# How fast does the MP2 energy of the electron gas converge with the number of plane waves?

**Question.** I have a periodic electron-gas cell with 14 electrons at $r_s=$ 1, and I compute its MP2 correlation energy in a basis of $M$ plane waves. How much energy per electron is missing at large $M$, prefactor included? Does it depend on $r_s$ or on the spin polarisation, and what replaces it in two dimensions? I would like two independent derivations, and a statement of what each one assumes.

---

## Answer

To leading order at large $M$, the missing energy per electron is

$$
\Delta\equiv\frac{E_2(M)-E_2(\infty)}{N}\simeq(1-\zeta^2)\,\frac{2n}{3k_c^3}=(1-\zeta^2)\,\frac{N}{9\pi^2M}\ \text{hartree}.
$$

At fixed $M/N$ and $\zeta$ this does not depend on $r_s$. The unpolarised two-dimensional gas has $\Delta\simeq N/(16M)$ hartree.

### Conventions

Hartree atomic units are used throughout.

- The cubic cell has side $L$ and volume $V=L^3$, with periodic boundaries. A neutralising background removes the $\mathbf q=0$ Coulomb component.
- There are $N=N_\uparrow+N_\downarrow$ electrons, with $n=N/V=3/(4\pi r_s^3)$ and $\zeta=(N_\uparrow-N_\downarrow)/N$.
- The reference determinant fills closed shells of plane waves $\phi_{\mathbf k}=V^{-1/2}e^{i\mathbf k\cdot\mathbf r}$. The largest occupied wave number is $k_{\max}$.
- The basis holds all plane waves with $|\mathbf k|\le k_c$. $M$ counts spatial functions, occupied ones included, and each serves both spins. At large $k_c$

$$
M\simeq\frac{V}{(2\pi)^3}\,\frac{4\pi k_c^3}{3}=\frac{Vk_c^3}{6\pi^2}.
$$

The occupied orbitals are the same plane waves in every such basis, so the reference energy does not change with $M$. Momentum conservation removes single excitations. The whole basis error considered here therefore comes from double excitations.

For a pair $i,j$ excited to $\mathbf k_i+\mathbf q$ and $\mathbf k_j-\mathbf q$, the orbital-energy denominator is

$$
D_{\mathbf q}=q^2+\mathbf q\cdot\boldsymbol\kappa+X_{\mathbf q},\qquad \boldsymbol\kappa=\mathbf k_i-\mathbf k_j .
$$

Here $X_{\mathbf q}$ collects the exchange parts of the four orbital energies. Each part is a finite sum of terms $4\pi/(V|\mathbf k-\mathbf k_l|^2)$ with $|\mathbf k-\mathbf k_l|\ge2\pi/L$, so $X_{\mathbf q}$ is bounded. I take $D_{\mathbf q}>0$ for all allowed excitations.

## Derivation 1: sum the missing excitations

**Opposite spins.** There is no exchange integral, and the pair energy is

$$
e_{ij}=-\sum_{\mathbf q}\left(\frac{4\pi}{Vq^2}\right)^2\frac1{D_{\mathbf q}} .
$$

A term is missing from the finite basis if $|\mathbf k_i+\mathbf q|>k_c$ or $|\mathbf k_j-\mathbf q|>k_c$. By the triangle inequality, every $\mathbf q$ with $q>k_c+k_{\max}$ is missing, and every allowed $\mathbf q$ with $q\le k_c-k_{\max}$ is kept. The missing sum thus lies between two sums with spherical boundaries, whose radii both equal $k_c$ to leading order.

In the missing region $D_{\mathbf q}=q^2[1+O(1/q)]$. The spacing $2\pi/L$ stays fixed as $k_c$ grows, so the leading term of the lattice sum is an integral:

$$
\sum_{q>k_c}\frac{16\pi^2}{V^2q^6}\simeq\frac{V}{(2\pi)^3}\int_{k_c}^{\infty}4\pi q^2\,\frac{16\pi^2}{V^2q^6}\,dq
=\frac8V\int_{k_c}^{\infty}\frac{dq}{q^4}=\frac{8}{3Vk_c^3}.
$$

This is the positive amount by which the truncated pair energy lies above its limit.

**Same spin.** The Coulomb integral is now antisymmetrised:

$$
\frac{4\pi}{V}\left(\frac1{q^2}-\frac1{|\mathbf q+\boldsymbol\kappa|^2}\right)=O(q^{-3}).
$$

Its square divided by $D_{\mathbf q}$ is $O(q^{-8})$, and the sum beyond $k_c$ is $O(k_c^{-5})$. Same-spin pairs do not enter the leading term.

**All pairs.** The number of opposite-spin pairs is $N_\uparrow N_\downarrow=N^2(1-\zeta^2)/4$. Hence

$$
\Delta\simeq\frac1N\,\frac{N^2(1-\zeta^2)}4\,\frac{8}{3Vk_c^3}=(1-\zeta^2)\frac{2n}{3k_c^3}.
$$

Substituting $k_c^3=6\pi^2M/V$ gives

$$
\Delta\simeq(1-\zeta^2)\frac{N}{9\pi^2M}.
$$

The volume has cancelled, and with it $r_s$.

**Two dimensions.** Let the cell have area $A$ and keep the interaction $1/r$. Its Fourier coefficient is $2\pi/(Aq)$, and $M\simeq Ak_c^2/(4\pi)$. One opposite-spin pair misses

$$
\frac{A}{(2\pi)^2}\int_{k_c}^{\infty}2\pi q\,\frac{4\pi^2}{A^2q^4}\,dq=\frac{\pi}{Ak_c^2}=\frac1{4M}.
$$

The antisymmetrised same-spin integral is $O(q^{-2})$, which makes the same-spin tail $O(k_c^{-4})$. With $N^2/4$ opposite-spin pairs, the unpolarised result per electron is $N/(16M)$.

## Derivation 2: the coalescence cusp and the Hylleraas functional

This route starts from the first-order pair function in real space. It obtains the high-momentum amplitudes from the singularity at $r_{12}=0$.

**Step 1: the error is quadratic.** For an opposite-spin pair, let $\mathcal A=F_1+F_2-\varepsilon_i-\varepsilon_j$, with $F$ the Fock operator, and let $v_P$ be the periodic Coulomb interaction. On the space of products of empty orbitals, the Hylleraas functional

$$
J[u]=\langle u|\mathcal A|u\rangle+2\,\mathrm{Re}\,\langle u|v_P|\phi_i\phi_j\rangle
$$

has the minimum value $e_{ij}$, reached at the first-order pair function $u$. For any trial function $u'$, completing the square gives

$$
J[u']-e_{ij}=\langle u'-u|\mathcal A|u'-u\rangle .
$$

Plane-wave products diagonalise $\mathcal A$, so the best function in the finite basis is $u$ with its missing components deleted. Translational symmetry allows the form

$$
u=\frac1V e^{i(\mathbf k_i\cdot\mathbf r_1+\mathbf k_j\cdot\mathbf r_2)}\,w(\mathbf r),\qquad \mathbf r=\mathbf r_1-\mathbf r_2,\qquad w(\mathbf r)=\sum_{\mathbf q}w_{\mathbf q}e^{i\mathbf q\cdot\mathbf r}.
$$

The energy missing from the pair is then $\sum_{\rm missing}D_{\mathbf q}|w_{\mathbf q}|^2$.

**Step 2: the cusp.** The stationarity condition for $w$ reads

$$
-\nabla^2w-i\boldsymbol\kappa\cdot\nabla w+\mathcal Xw=-v_P(\mathbf r)+s(\mathbf r).
$$

The function $s$ is a finite sum of plane waves that removes excitations into occupied orbitals, so it is smooth. The exchange operator $\mathcal X$ consists of a constant and of convolutions with the Coulomb kernel multiplied by plane waves. Near $r=0$ the interaction behaves as $1/r$, and the other terms that accompany $\nabla^2w$ are bounded. Thus

$$
\nabla^2w=\frac1r+\text{bounded terms}.
$$

Since $\nabla^2r=2/r$ in three dimensions, the singular part of $w$ is $r/2$. This is the opposite-spin cusp to first order in the interaction.

**Step 3: from the cusp to the amplitudes.** Apply the Laplacian once more. Inside the cell $\nabla^2v_P=-4\pi\delta(\mathbf r)+4\pi/V$, so

$$
\nabla^4w=-4\pi\,\delta(\mathbf r)+g(\mathbf r).
$$

The strongest singularity in $g$ comes from $\boldsymbol\kappa\cdot\nabla(1/r)$ and grows as $r^{-2}$, which is integrable in three dimensions. The Laplacian of the exchange term is at most as singular as $1/r$, because the Laplacian turns a Coulomb convolution back into a bounded function. By the Riemann–Lebesgue lemma the Fourier coefficients of $g$ vanish as $q\to\infty$. Taking Fourier coefficients of both sides,

$$
q^4w_{\mathbf q}=-\frac{4\pi}{V}+o(1),\qquad w_{\mathbf q}\simeq-\frac{4\pi}{Vq^4}.
$$

**Step 4: count plane waves.** The missing set differs from $q>k_c$ by a shell whose thickness is at most of order $k_{\max}$, which leaves the leading term unchanged. With $D_{\mathbf q}\simeq q^2$, each missing component costs $16\pi^2/(V^2q^6)$.

Number the wave vectors in order of increasing length by $p=1,2,\dots$. Counting lattice points in a sphere gives $q_p^3\simeq6\pi^2p/V$. The cost of component $p$ becomes

$$
\frac{16\pi^2}{V^2}\,\frac{V^2}{36\pi^4p^2}=\frac{4}{9\pi^2p^2},
$$

and the pair misses

$$
\frac4{9\pi^2}\sum_{p>M}\frac1{p^2}\simeq\frac{4}{9\pi^2M}.
$$

The volume drops out of each term here, before the sum is taken.

**Step 5: add the pairs.** For equal spins the pair function is antisymmetrised. Its amplitude is proportional to $w_{\mathbf q}-w_{-\mathbf q-\boldsymbol\kappa}$, in which the $q^{-4}$ parts cancel to leading order. The same-spin contribution is therefore $o(1/M)$. Multiplying the opposite-spin result by $N_\uparrow N_\downarrow/N=N(1-\zeta^2)/4$ gives

$$
\Delta\simeq(1-\zeta^2)\frac{N}{9\pi^2M},
$$

in agreement with Derivation 1.

**Two dimensions.** Now $\nabla^2r=1/r$, so the cusp is $w\sim r$. The Fourier coefficient of $1/r$ is $2\pi/(Aq)$, which gives $w_{\mathbf q}\simeq-2\pi/(Aq^3)$. With $q_p^2\simeq4\pi p/A$, the cost $q^2|w_{\mathbf q}|^2$ equals $1/(4p^2)$. The sum over $p>M$ is $1/(4M)$ per pair, and $N/4$ opposite-spin pairs per electron give $N/(16M)$ again.

## Numbers for your cell

The closed-shell cell has seven electrons of each spin, in $\mathbf k=0$ and the six vectors of length $2\pi/L$, so $\zeta=0$. At $r_s=$ 1 its side is 3.89 bohr. Take all plane waves $\mathbf k=(2\pi/L)\mathbf m$ with integer vectors $\mathbf m$ of squared length at most 20. That makes $M=$ 389, and the counting formula assigns $k_c=$ 7.32 bohr$^{-1}$. The leading missing energy is

$\Delta\simeq$ 4.05 × 10⁻⁴ hartree per electron.

**A check on the lattice sum.** For the pair with both electrons in $\mathbf k=0$, and with $X_{\mathbf q}$ set to zero, the missing energy is

$$
\frac1{4\pi^4}\sum_{\mathbf m\ \rm missing}\frac1{|\mathbf m|^6}.
$$

The lattice sum gives 1.160 × 10⁻⁴ hartree, and $4/(9\pi^2M)$ gives 1.158 × 10⁻⁴ hartree. They agree to within 1 percent.

**The next term.** The cutoff acts on orbitals and not on $\mathbf q$. In direction $\hat{\mathbf u}$ the kept region ends at

$$
R(\hat{\mathbf u})=k_c-\max(\hat{\mathbf u}\cdot\mathbf k_i,\,-\hat{\mathbf u}\cdot\mathbf k_j)+O(1/k_c).
$$

Write $\max(a,b)=\tfrac12(a+b)+\tfrac12|a-b|$. The first part averages to zero over directions, and the second averages to $|\mathbf k_i+\mathbf k_j|/4$. If the sum over $\mathbf q$ is replaced by an integral, the pair tail is therefore

$$
\frac{8}{3Vk_c^3}\left[1+\frac{3|\mathbf k_i+\mathbf k_j|}{4k_c}+O(k_c^{-2})\right].
$$

The term $\mathbf q\cdot\boldsymbol\kappa$ in $D_{\mathbf q}$ is odd in $\mathbf q$, so it first contributes at relative order $k_c^{-2}$, as does $X_{\mathbf q}$.

Of the $7^2$ opposite-spin pairs in your cell, 12 have $|\mathbf k_i+\mathbf k_j|=2\pi/L$, 24 have $\sqrt2$ times that, 6 have twice that, and 7 have zero. The mean is $\tfrac{24}{49}(1+\sqrt2)\,2\pi/L$. At $M=$ 389 the bracket, without its $O(k_c^{-2})$ part, averages to 1.20. The two-term estimate is then 4.85 × 10⁻⁴ hartree per electron. The added term scales as $M^{-4/3}$, so a fit in $1/M$ alone absorbs part of it into the slope at finite $M$.

The missing energy per electron $\Delta$ is plotted against $1/M$ for the unpolarised cell with 14 electrons at $r_s=$ 1, with the vertical line at $M=$ 389. The leading term is a straight line through the origin. The two-term estimate bends upwards away from it as the basis shrinks, and the gap between them closes towards $1/M=0$.

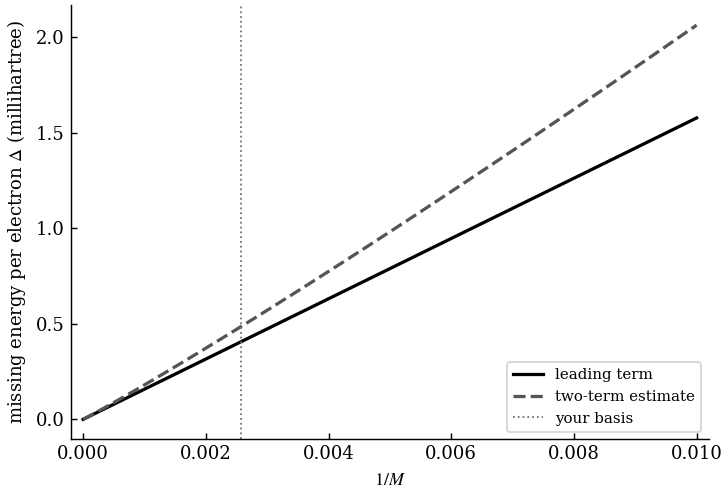

## What each route assumes

**Both routes** assume:

- a fixed finite cell with $k_c\to\infty$, and closed shells of plane waves as the reference;
- the Coulomb interaction $1/r$ and positive denominators $D_{\mathbf q}$;
- a spherical cutoff on the orbitals, with $M$ counting spatial functions.

For $|\zeta|=1$ there are no opposite-spin pairs, and the $1/M$ term vanishes.

**Derivation 1** assumes the sum-over-states form of MP2. It takes the high-momentum amplitude from the Coulomb matrix element and the denominator, and it needs the exchange parts of the orbital energies to stay bounded. It replaces the lattice sum by an integral.

**Derivation 2** assumes the variational form of the second-order energy and a Fock operator diagonal in plane waves. It takes the amplitude from the local behaviour at electron coalescence, where the terms beside $1/r$ must be less singular. It uses $D_{\mathbf q}\simeq q^2$ to weight the squared amplitudes, and the asymptotic count of lattice points to convert momentum into basis size.